# Band-gap cost of a self-screened pair of charged 180° walls

## Problem

An insulating model ferroelectric has the tetragonal cell of BaTiO₃, with $a$ = 3.994 Å and $c$ = 4.034 Å (compiled values at 300 K, Wikipedia). Its spontaneous polarisation lies along the $c$ axis, which is taken as $z$. Two plane walls of unbounded area, normal to $z$, are held at $z=0$ and $z=L$, so that

$$
P_z(z)=\begin{cases}+P, & z<0,\\ -P, & 0<z<L,\\ +P, & z>L,\end{cases}\qquad P>0 .
$$

The separation is $L$ = 500 nm. The four parameters in the table are assumed. Results that rest on them belong to the model and are not properties of BaTiO₃ itself.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Spontaneous polarisation | $P$ | 0.25 C/m² |
| Band gap | $E_g$ | 3 eV |
| Static relative permittivity along $z$ | $\varepsilon_r$ | 100 |
| Effective mass of electrons and of holes | $m$ | 2 free-electron masses |

Use SI units, with the elementary charge $q$ = 1.602 × 10⁻¹⁹ C and $\varepsilon=\varepsilon_r\varepsilon_0$ = 8.85 × 10⁻¹⁰ C/(V m). Adopt the following premises.

1. The magnitude $P$ is fixed, and the remaining dielectric response is linear. With $E$ the $z$ component of the electric field, the displacement is $D=\varepsilon E+P_z$ and the field stores the energy density $\varepsilon E^2/2$.
2. No dopants, traps or electrodes supply charge. Free carriers arise from lifting electrons across the gap, and they are treated at zero temperature. No field is applied, so $E$ vanishes far from the pair.
3. The band edges follow the electrostatic potential $\varphi$ rigidly, and the gap is the same at a wall as inside a domain.
4. The energy $W$ is that of the pair per unit wall area. It is measured from the uniformly polarised crystal without carriers and is defined to exclude the short-range energy of the wall cores.
5. In parts (a) to (d) the carriers form sheets of zero thickness at the walls and have the energies of the band edges.

**Tasks**

(a) Find the bound charge of each wall and the number of carriers that screens it fully, per unit area and per cell cross-section $a^2$.

(b) Derive the energy $W(n)$ for $n$ electron–hole pairs per unit area. Evaluate it for full screening and for no screening.

(c) Minimise $W(n)$. Find the separation $L_0$ above which carriers appear, and show that the cost tends to $2PE_g/q$ for $L\gg L_0$.

(d) Tabulate the equilibrium state for separations of 2, 20, 100 and 500 nm. Find the force per unit area between the walls at the last of these.

(e) Drop premise 5. Take the walls to be fully screened and so far apart that each is isolated. Treat the carriers at each wall as a Thomas–Fermi gas in one isotropic parabolic band with twofold spin degeneracy, and find the correction to the result of (b).

## Solution

### (a) Bound charge and carrier number

The bound charge density is $\rho_b=-dP_z/dz$. Integration across a wall gives the sheet charge

$$
\sigma_b=-\left[P_z(\text{right})-P_z(\text{left})\right],
$$

which depends on the polarisations on the two sides and not on the profile between them.

At $z=0$ the polarisations point towards each other. This head-to-head wall carries $\sigma_b=-(-P-P)=+2P$. At $z=L$ they point away from each other, and this tail-to-tail wall carries $\sigma_b=-2P$. The magnitude is $2P$ = 0.500 C/m².

The positive wall is neutralised by electrons and the negative wall by holes. Each therefore needs the sheet density

$$
n_0=\frac{2P}{q}. \tag{1}
$$

With the data,

$n_0$ = (0.500 C/m²)/(1.602 × 10⁻¹⁹ C) = 3.12 × 10¹⁸ m⁻² = **3.12 × 10¹⁴ cm⁻²**.

A wall normal to the $c$ axis has the area $a^2$ = 1.60 × 10⁻¹⁹ m² per cell. It holds $n_0a^2$ = **0.498 carriers per cell cross-section**.

One excitation across the gap supplies one electron to the first wall and one hole to the second. The number of excitations per unit area needed to screen both walls is thus $n_0$.

### (b) Energy at a given degree of screening

Place $n$ electrons per unit area at $z=0$ and $n$ holes per unit area at $z=L$. The net sheet charges are $+\sigma$ and $-\sigma$, with

$$
\sigma=2P-qn .
$$

By Gauss's law, $\varepsilon E$ jumps by $+\sigma$ at the first wall and by $-\sigma$ at the second. The field vanishes outside the pair, and between the walls it is uniform:

$$
E=\frac{2P-qn}{\varepsilon},\qquad V\equiv\varphi(0)-\varphi(L)=EL . \tag{2}
$$

For $n<n_0$ it points along $+z$, against the polarisation of the middle domain.

The energy has two parts. Each electron–hole pair costs $E_g$ apart from its electrostatic energy. The electrostatic energy of all charges, bound and free, is counted once in the field term $\varepsilon E^2L/2$. Hence

$$
W(n)=nE_g+\frac{(2P-qn)^2L}{2\varepsilon}. \tag{3}
$$

**Full screening.** At $n=n_0$ the field term vanishes, and the cost is

$$
\boxed{W_0=n_0E_g=\frac{2PE_g}{q}} \tag{4}
$$

With the data,

$W_0$ = (3.12 × 10¹⁸ m⁻²)(4.81 × 10⁻¹⁹ J) = **1.50 J/m²**.

This is 1.49 eV per cell cross-section. Equation (4) refers to the two walls together, so the mean per wall is $PE_g/q$ = 0.750 J/m². It contains neither $\varepsilon$ nor $L$.

**No screening.** At $n=0$ the field is $2P/\varepsilon$ = 5.65 × 10⁸ V/m, and the energy is

$$
W_u=\frac{2P^2L}{\varepsilon}. \tag{5}
$$

With the data,

$W_u$ = 2 (0.25 C/m²)² (5.00 × 10⁻⁷ m)/(8.85 × 10⁻¹⁰ C/(V m)) = **70.6 J/m²**.

The unscreened pair costs 47.1 times as much as the fully screened one. This ratio grows in proportion to $L$.

### (c) Equilibrium screening

Differentiating (3) and using (2) gives

$$
\frac{dW}{dn}=E_g-\frac{q(2P-qn)L}{\varepsilon}=E_g-qV,\qquad \frac{d^2W}{dn^2}=\frac{q^2L}{\varepsilon}>0 .
$$

A further electron–hole pair lowers the energy as long as $qV>E_g$. Since $W(n)$ is convex, it has a single minimum on $n\ge0$. That minimum lies at $n>0$ if the slope at $n=0$ is negative, which means $2PqL/\varepsilon>E_g$, or $L>L_0$ with

$$
L_0=\frac{\varepsilon E_g}{2Pq}. \tag{6}
$$

With $E_g/q$ = 3 V,

$L_0$ = (8.85 × 10⁻¹⁰ C/(V m))(3 V)/(0.500 C/m²) = **5.31 nm**.

**Case $L\le L_0$.** The minimum is at $n=0$. The walls stay unscreened, with $V=2PL/\varepsilon$, and (5) can be written as $W=W_0L/(2L_0)$.

**Case $L>L_0$.** The condition $dW/dn=0$ fixes the potential difference at

$$
V=\frac{E_g}{q}.
$$

The energy of an electron contains the term $-q\varphi$. The conduction-band edge at the first wall therefore lies $E_g-qV$ above the valence-band edge at the second. In equilibrium the two edges coincide, and the electron and hole sheets share one Fermi level.

The field that maintains this potential difference requires the residual charge $\sigma=\varepsilon E_g/(qL)$. From $n=(2P-\sigma)/q$,

$$
n=n_0\left(1-\frac{L_0}{L}\right). \tag{7}
$$

Substitution in (3) gives

$$
W=\left(\frac{2PE_g}{q}-\frac{\varepsilon E_g^2}{q^2L}\right)+\frac{\varepsilon E_g^2}{2q^2L},
$$

where the bracket is the cost of the carriers and the last term is the field energy. Collecting terms,

$$
W=\frac{2PE_g}{q}-\frac{\varepsilon E_g^2}{2q^2L}=W_0\left(1-\frac{L_0}{2L}\right). \tag{8}
$$

The two cases join at $L=L_0$, where both give $W=W_0/2$. For $L\gg L_0$, equations (7) and (8) give $n\to2P/q$ and $W\to2PE_g/q$. Full screening is thus the large-separation limit of the equilibrium state. The relative deficit is $L_0/L$ in the carrier number and half of that in the energy.

How quickly does the pair reach this limit as the walls move apart? The plot shows the equilibrium values of $W/W_0$, $n/n_0$ and $qV/E_g$ against $L$ on a logarithmic axis, with $P$, $E_g$ and $\varepsilon$ fixed at the assumed values, for which $L_0$ = 5.31 nm. Below $L_0$ there are no carriers and both $V$ and $W$ grow in proportion to $L$; above it $V$ stays at $E_g/q$, while the carrier number rises from zero towards $n_0$ and the energy from $W_0/2$ towards $W_0$.

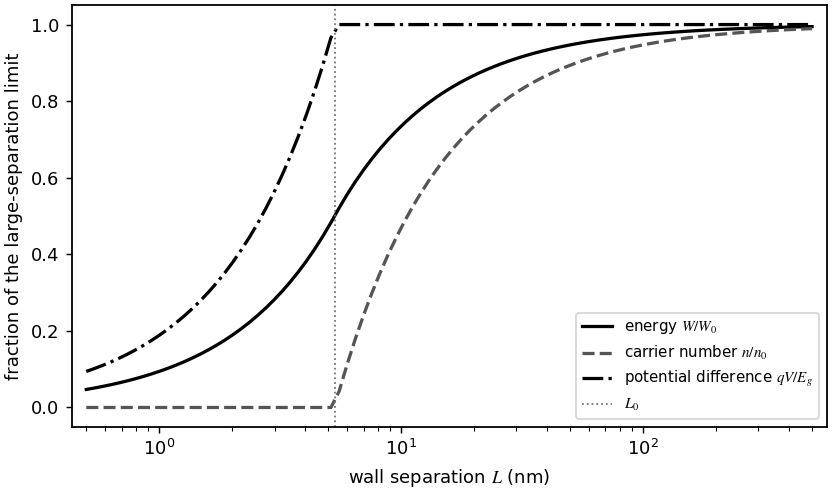

### (d) Numerical values and force

The first separation is below $L_0$ and follows (5). The other three are above $L_0$ and follow (7) and (8).

| $L$ (nm) | $n/n_0$ | $V$ (V) | $W$ (J/m²) | $W/W_0$ |
|---|---|---|---|---|
| 2 | 0 | 1.13 | 0.282 | 0.188 |
| 20 | 0.734 | 3 | 1.30 | 0.867 |
| 100 | 0.947 | 3 | 1.46 | 0.973 |
| 500 | 0.989 | 3 | 1.49 | 0.995 |

At $L$ = 500 nm, a share of 1.06 % of the bound charge remains unscreened, and the energy lies 0.531 % below $W_0$. The field between the walls is

$E=E_g/(qL)$ = (3 V)/(5.00 × 10⁻⁷ m) = 6.00 × 10⁶ V/m.

The force per unit area conjugate to $L$ follows from (8):

$$
f=-\frac{dW}{dL}=-\frac{\varepsilon E_g^2}{2q^2L^2}=-\frac{\varepsilon E^2}{2}. \tag{9}
$$

The negative sign means that the walls attract each other. The magnitude is

$|f|$ = ½ (8.85 × 10⁻¹⁰ C/(V m))(6.00 × 10⁶ V/m)² = **15.9 kPa**.

The leading term $W_0$ is independent of $L$ and contributes no force. The attraction comes from the residual charge.

### (e) Screening clouds of finite width

Consider the isolated head-to-head wall, with the bound charge $+2P$ at $z=0$ and electrons of volume density $N(z)$ around it. Let $\mu(z)$ be the local Fermi energy measured from the conduction-band edge. Filling a Fermi sphere with two spin states per wave vector gives

$$
N=A\mu^{3/2},\qquad A=\frac{(2m)^{3/2}}{3\pi^2\hbar^3},
$$

and the kinetic energy density is $\tfrac35N\mu$.

**Profile.** In equilibrium $\mu-q\varphi$ is constant. Far from the wall $N$ and $\mu$ vanish, and choosing $\varphi=0$ there gives $\mu=q\varphi$. For $z\ne0$, Poisson's equation $\varphi''=qN/\varepsilon$ becomes

$$
\mu''=\frac{q^2A}{\varepsilon}\,\mu^{3/2}. \tag{10}
$$

Multiply by $\mu'$ and integrate from infinity, where $\mu$ and $\mu'$ vanish. With $E=-\mu'/q$ the result is

$$
\frac{\varepsilon E^2}{2}=\frac25A\mu^{5/2}=\frac25N\mu . \tag{11}
$$

The cloud is symmetric about the wall, and $\varepsilon E$ jumps by $2P$ across it, so $E(0^\pm)=\pm P/\varepsilon$. Equation (11) then fixes the Fermi energy at the wall:

$$
\mu_w=\left(\frac{5P^2}{4\varepsilon A}\right)^{2/5}. \tag{12}
$$

By (11), $|\mu'|$ is proportional to $\mu^{5/4}$, so $\mu^{-1/4}$ is linear in $|z|$. Matching the slope $|\mu'|=qP/\varepsilon$ at the wall gives

$$
\mu(z)=\frac{\mu_w}{(1+|z|/\lambda)^4},\qquad N(z)=\frac{N_w}{(1+|z|/\lambda)^6},\qquad \lambda=\frac{4\varepsilon\mu_w}{qP}. \tag{13}
$$

The peak density is $N_w=A\mu_w^{3/2}=5P^2/(4\varepsilon\mu_w)=5P/(q\lambda)$. The cloud therefore holds $\int N\,dz=2N_w\lambda/5=2P/q$ electrons per unit area, in agreement with (1).

**Energy.** By (11), the kinetic and field energy densities add up to $\tfrac35N\mu+\tfrac25N\mu=N\mu$. The energy of one cloud, in addition to the band-edge energy, is

$$
W_c=\int_{-\infty}^{\infty}N\mu\,dz=\frac{2N_w\mu_w\lambda}{9}=\frac59\,n_0\mu_w . \tag{14}
$$

The holes at the tail-to-tail wall obey the same equations with the signs of charge and potential reversed. Their mass is the same, so they add the same energy. The pair of isolated walls costs

$$
W_\infty=W_0+2W_c=\frac{2PE_g}{q}\left(1+\frac{10}{9}\,\frac{\mu_w}{E_g}\right). \tag{15}
$$

**Numbers.** The assumed mass gives $A$ = 1.28 × 10²⁸ m⁻³ $\mathrm{eV}^{-3/2}$, and $5P^2/(4\varepsilon)$ = 5.51 × 10²⁶ eV/m³. Equations (12) to (15) then yield:

- Fermi energy at each wall: $\mu_w$ = 0.284 eV.
- Length scale of each cloud: $\lambda$ = 4 (8.85 × 10⁻¹⁰ C/(V m))(0.284 V)/(0.25 C/m²) = 4.02 nm.
- Peak density: $N_w$ = 1.94 × 10²¹ cm⁻³, or 0.125 carriers per cell volume $a^2c$.
- Energy of each cloud: $W_c$ = (5/9)(3.12 × 10¹⁸ m⁻²)(4.55 × 10⁻²⁰ J) = 0.0788 J/m².
- Energy of the pair: $W_\infty$ = **1.66 J/m²**, which is 10.5 % above $W_0$.

### Result

Under premises 1 to 4, full screening of the pair takes $2P/q$ = 3.12 × 10¹⁴ cm⁻² carriers of each sign. To leading order in $L_0/L$ and $\mu_w/E_g$ it costs

$$
W\simeq\frac{2PE_g}{q},
$$

which is 1.50 J/m² for the model. For carrier sheets at the separation 500 nm, incomplete screening lowers this by the fraction $L_0/(2L)$ = 0.531 %. For isolated walls with Thomas–Fermi clouds, the kinetic and field energy of the clouds raises it by the fraction $10\mu_w/(9E_g)$ = 10.5 %. The permittivity and the carrier mass enter through these corrections, while the leading term is set by the polarisation and the gap.